Student: Above T_c the mean order parameter is zero. How can superconductivity add anything to the conductivity there?

Lecturer: The current is quadratic in the order parameter, and thermal fluctuations give it a nonzero mean square. The dc conductivity σ that these fluctuations carry is the Aslamazov-Larkin paraconductivity. I use SI units, e > 0 for the elementary charge, Q = −2e for the pair charge, and ε = (T − T_c)/T_c. There are four premises.

First, the complex order parameter ψ has the quadratic Ginzburg-Landau free energy

F = a ∫ d³r [ε|ψ|² + ξ₀²|(∇ − iQA/ħ)ψ|²],   (1)

where a and ξ₀ are positive constants and A is the vector potential. The correlation length is ξ = ξ₀/√ε. We work to leading order in 0 < ε ≪ 1, so T may be replaced by T_c in prefactors.

Second, in a gauge with zero scalar potential, ψ obeys the linear time-dependent Ginzburg-Landau equation

aτ₀ ∂ψ/∂t = −δF/δψ* + ζ,   τ₀ = πħ/(8k_B T_c).   (2)

The real coefficient τ₀ is that of weak-coupling BCS theory, and I take its value as part of the premise.

Third, ζ is complex Gaussian white noise with zero mean, and an applied field does not change its strength.

Fourth, the electric field E is uniform, points along x and is treated to first order. The potential A describes this field and nothing else. The normal electrons form a parallel channel of fixed conductivity σ_n.

Student: You left the strength of the noise open. If you are free to choose it, you can get any answer you like.

Lecturer: Thermal equilibrium fixes it. Take a periodic box of volume V and write ψ = V^(−1/2) Σ_k ψ_k exp(ik·r). For uniform A, the plane waves diagonalise (1):

F = a Σ_k w(q)|ψ_k|²,   w(q) = ε + ξ₀²q²,   q = k − QA/ħ.   (3)

Here q is the gauge-invariant wave vector. Equation (2) then separates into one equation for each mode:

dψ_k/dt = −ψ_k/τ_q + ζ_k/(aτ₀),

τ_q = τ₀/w = πħ/[8k_B T_c(ε + ξ₀²q²)].   (4)

Write the noise correlation as ⟨ζ_k(t)ζ_k′*(t′)⟩ = Γ δ_kk′ δ(t − t′), and call n = ⟨|ψ_k|²⟩ the population of the mode. In a short interval dt, the damping multiplies n by 1 − 2dt/τ_q. The noise adds to ψ_k an increment that is independent of ψ_k and has mean square Γdt/(aτ₀)². Hence

dn/dt = −2n/τ_q + Γ/(aτ₀)².

At zero field the stationary solution is n = Γ/(2a²τ₀w). Under the Boltzmann weight exp(−F/k_B T), equipartition gives k_B T/2 each to the real and imaginary parts of ψ_k, so the equilibrium population is

n₀(q) = k_B T/(aw).

The two expressions agree for every q if Γ = 2aτ₀k_B T. With that value,

dn/dt = −(2/τ_q)(n − n₀).   (5)

Student: Equation (4) relaxes in a time τ_q and equation (5) in half of that. Which time enters the conductivity?

Lecturer: The amplitude relaxes in τ_q and its squared modulus in τ_q/2. The current is linear in the populations, so τ_q/2 enters. To see this, put A_x = −Et. By (3), each mode then drifts through q space at the rate dq_x/dt = QE/ħ. In the steady state n is a time-independent function of q, and the chain rule turns (5) into

(QE/ħ) ∂n/∂q_x = −(2/τ_q)(n − n₀).   (6)

The left side already carries a factor E, so to first order we may put n₀ in it. Write w′ = ∂w/∂q_x = 2ξ₀²q_x. Then ∂n₀/∂q_x = −k_B T w′/(aw²), and

n − n₀ = −[QEτ_q/(2ħ)] ∂n₀/∂q_x = [QEτ₀k_B T/(2ħa)] w′/w³.   (7)

Student: But your A grows without bound. How can it be a small perturbation?

Lecturer: We kept A to all orders inside q and expanded in E. The quantity that must be small is the relative change of population, which by (7) is

|n − n₀|/n₀ = 2eEτ₀ξ₀²|q_x|/(ħw²).

Since (√ε − ξ₀|q_x|)² ≥ 0, we have 2ξ₀|q_x| ≤ w/√ε. Together with w ≥ ε, this bounds the relative change in every mode by E/E_c, where

E_c = ħε^(3/2)/(eτ₀ξ₀).   (8)

So first order in E means E ≪ E_c.

Student: Then I still need a current. These modes have no velocity that I can see.

Lecturer: The current density is minus the functional derivative of F with respect to A. For uniform A, that is j_x = −(1/V)⟨∂F/∂A_x⟩ at fixed ψ_k. Because ∂q_x/∂A_x = −Q/ħ, equation (3) gives

j_x = [Qa/(ħV)] Σ_q w′n.   (9)

Thus aw′/ħ plays the part of the velocity. Any cutoff on the sum is placed symmetrically on the gauge-invariant q, so the equilibrium term w′n₀, which is odd in q_x, cancels. Insert (7) and divide by E:

σ = [Q²τ₀k_B T/(2ħ²)] (1/V) Σ_q w′²/w³.

With Q² = 4e², T replaced by T_c and τ₀ from (2), the bracket equals πe²/(4ħ). With w′² = 4ξ₀⁴q_x², we obtain

σ = (πe²ξ₀⁴/ħ) (1/V) Σ_q q_x²/w³.   (10)

The normalisation a has dropped out, as has the sign of the charge. The factor k_B T_c from the populations has cancelled the one in τ₀.

Student: That is one formula. Where does the dimension of the sample come in?

Lecturer: Through the modes in the sum. We will need the integrals

I_p = ∫₀^∞ u^p du/(1 + u²)³.

The substitution u = tan θ turns the integrand into sin^p θ cos^(4−p) θ on the interval from 0 to π/2, which gives

I₂ = π/16,   I₃ = 1/4,   I₄ = 3π/16.

In a bulk sample, with every dimension much larger than ξ, replace (1/V)Σ_q by ∫d³q/(2π)³. The angular average of q_x² is q²/3, so the angular integration leaves the factor 4π/[3(2π)³] = 1/(6π²). Put q = u/ξ, so that w = ε(1 + u²). Then

σ₃ = (πe²ξ₀⁴/ħ) [1/(6π²)] ∫₀^∞ q⁴dq/w³ = e²I₄/(6πħξ₀√ε),

σ₃ = e²/(32ħξ₀√ε).   (11)

Student: You integrated to infinite q with a free energy that stops at the square of the gradient. Why should I trust the short wavelengths?

Lecturer: We can bound what they contribute. Remove all modes above a cutoff q_c. Since w > ξ₀²q², the integrand q⁴/w³ is smaller than 1/(ξ₀⁶q²), whose integral from q_c to infinity is 1/(ξ₀⁶q_c). The removed part of the conductivity therefore obeys

σ_removed < e²/(6πħξ₀²q_c).   (12)

This bound does not depend on ε, whereas (11) diverges as ε → 0. The removed fraction is below 16/(3πq_cξ), so the leading singularity is independent of the cutoff, and (11) applies when q_cξ ≫ 1.

Student: For a film I suppose you will simply drop q_z. I want to see what makes a film thin.

Lecturer: Then keep all the transverse modes. Take a film of thickness d with free surfaces, meaning ∂ψ/∂z = 0 at z = 0 and z = d. The modes are cos(νπz/d), with ν = 0, 1, 2, …, times plane waves along the film. Once normalised, they diagonalise F as in (3), so (10) still holds. For each ν, the constant part of w is

ε_ν = ε + (νπξ₀/d)².

Now (1/V)Σ_q becomes (1/d)Σ_ν ∫d²q/(2π)², and the angular average of q_x² is q²/2. One transverse mode contributes

[πe²ξ₀⁴/(ħd)] [1/(4π)] ∫₀^∞ q³dq/(ε_ν + ξ₀²q²)³ = e²I₃/(4ħdε_ν) = e²/(16ħdε_ν).   (13)

The partial-fraction expansion of the hyperbolic cotangent gives, for the sum over ν ≥ 0,

Σ_ν 1/(1 + ν²π²/v²) = (1 + v coth v)/2.

Setting v = d/ξ, we find

σ_film = e²[1 + (d/ξ) coth(d/ξ)]/(32ħdε).   (14)

For d ≫ ξ the bracket approaches d/ξ, and we recover (11). For d ≪ ξ it approaches 2, which leaves the ν = 0 term:

σ₂ = e²/(16ħdε).   (15)

Thin therefore means thin compared with ξ, a length that grows as T approaches T_c. In that limit the sheet conductance σ₂d = e²/(16ħε) contains neither d nor ξ₀.

Compare the full film result (14) with its thin and bulk limits, each divided by σ₃ and plotted against d/ξ at fixed ε and ξ₀. The full result lies above both, following σ₂/σ₃ = 2ξ/d in a thin film and approaching the bulk value only slowly, as 1 + ξ/d, in a thick one. The two limits cross at d = 2ξ, where (14) exceeds either by a factor of 1.54.

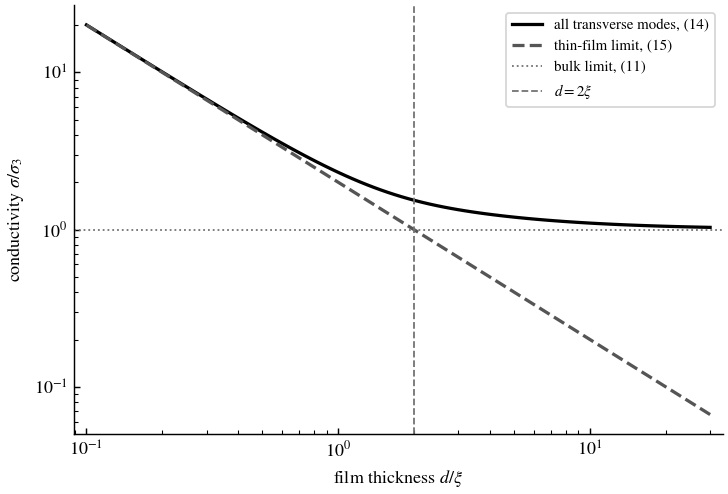

Student: And a wire? Its cross-section could have any shape.

Lecturer: Let the wire run along x, with cross-sectional area S and a free surface. Whatever the shape, its lowest transverse mode is uniform. For that mode (1/V)Σ_q becomes (1/S)∫dq_x/(2π), and the even integrand gives

σ₁ = [e²ξ₀⁴/(ħS)] ∫₀^∞ q²dq/w³ = e²ξ₀I₂/(ħSε^(3/2)),

σ₁ = πe²ξ₀/(16ħSε^(3/2)).   (16)

A higher mode with transverse wave number q_⊥ has ε + ξ₀²q_⊥² in place of ε. It contributes (16) multiplied by (1 + ξ²q_⊥²)^(−3/2). As the cross-section shrinks at fixed shape, each nonzero q_⊥ grows as the inverse width, and the sum of these factors tends to zero. Thus (16) is the limit of a wire much narrower than ξ.

The three exponents have a common origin. Under the scaling q = u/ξ, the summand q_x²/w³ scales as ε^(−2), and the volume element in D dimensions scales as ε^(D/2). Hence σ is proportional to ε^(D/2 − 2).

Student: A stack of coupled layers fits none of those three cases.

Lecturer: It needs a change in the first premise. Take identical layers with period s, labelled by l, and keep the field in their plane. In (1), replace ∫dz by sΣ_l, and replace ξ₀²|∂ψ/∂z|² by the Josephson coupling (ξ_c²/s²)|ψ_(l+1) − ψ_l|². This is the Lawrence-Doniach model, and the coupling defines the length ξ_c. For a wave exp(iq_z ls), the squared difference supplies the factor 2(1 − cos q_z s), so

w = ε + ξ₀²(q_x² + q_y²) + (2ξ_c²/s²)(1 − cos q_z s),

with q_z between −π/s and π/s. The derivative w′ is unchanged, so (10) holds. The integral over q_x and q_y is the one in (13), and the sum (1/d)Σ_ν is replaced by ∫dq_z/(2π). Put θ = q_z s, C = 2ξ_c²/s² and B = ε + C. Then

σ_layers = [e²/(16ħs)] (1/2π) ∫ dθ/(B − C cos θ),

with θ running from −π to π. The substitution u = tan(θ/2) turns this integral into ∫2du/[(B − C) + (B + C)u²] over the real line, which equals 2π/√(B² − C²). Since B² − C² = ε(ε + 2C),

σ_layers = e²/{16ħs [ε(ε + 4ξ_c²/s²)]^(1/2)}.   (17)

For ε ≫ 4ξ_c²/s², this becomes the film result (15) with d = s. For ε ≪ 4ξ_c²/s², it becomes the bulk result (11) with ξ_c in place of ξ₀.

Student: All of these diverge at T_c, where the fluctuations are large. Yet you left out the quartic term of the free energy. Is that consistent?

Lecturer: We can derive the condition for the bulk. Add (b/2)|ψ|⁴ to the free-energy density, with b > 0. This adds b|ψ|²ψ to δF/δψ*. To first order in b, Wick's theorem for Gaussian fluctuations replaces it by 2b⟨|ψ|²⟩ψ, which shifts ε by 2b⟨|ψ|²⟩/a. The shift at ε = 0 is absorbed into the definition of T_c. With the populations n₀, the remainder is

δε = (2bk_B T_c/a²) ∫ [d³q/(2π)³] [1/w − 1/(ξ₀²q²)].

The difference of the two fractions is −ε/(ξ₀²q²w), so the integral equals −[ε/(2π²ξ₀²)] ∫₀^∞ dq/w = −√ε/(4πξ₀³).

To eliminate b, minimise the uniform free-energy density below T_c. The minimum is −a²ε²/(2b), and applying −T ∂²/∂T² at T_c gives the mean-field jump in heat capacity per volume, ΔC = a²/(bT_c). Therefore

|δε|/ε = √(ε_G/ε),   ε_G = [k_B/(2πΔCξ₀³)]².   (18)

The quadratic premise thus requires ε ≫ ε_G. Altogether, (11) holds under the four premises for ε_G ≪ ε ≪ 1, E ≪ E_c, q_cξ ≫ 1 and sample dimensions much larger than ξ.

Student: Show me that those conditions leave room for an effect in a bulk amorphous Mo-Si alloy.

Lecturer: Represent the alloy by an isotropic model with these assumed parameters: T_c = 7 K, ξ₀ = 5 nm, normal resistivity 1/σ_n = 2.0 × 10⁻⁶ Ω m, ΔC = 2000 J/(m³ K) and q_c = 0.2 nm⁻¹. The numbers that follow belong to this model. Take a sample whose smallest dimension is 0.1 mm, in a field of 1 V/m, at ε = 0.01, which is 0.070 K above T_c.

The correlation length is ξ = 50 nm, less than a thousandth of the smallest dimension, so the bulk formula applies. Equation (2) gives τ₀ = 0.429 ps, and by (4) the amplitude of the uniform mode relaxes in 42.9 ps. Equation (8) gives E_c = 307 V/m, more than a hundred times the applied field. Equation (18) gives ε_G = 7.7 × 10⁻⁵, so the quartic term shifts ε by 8.8 percent. The modes above q_c carry 16.8 percent of the integral in (11), within the bound of 17.0 percent that follows from (12).

The leading paraconductivity (11) is

σ₃ = e²/(32ħξ₀√ε) = 1.52 × 10⁴ S/m,

in parallel with σ_n = 5.00 × 10⁵ S/m. It lowers the resistivity of the model alloy below its normal value by the fraction σ₃/(σ_n + σ₃), which is 2.95 percent.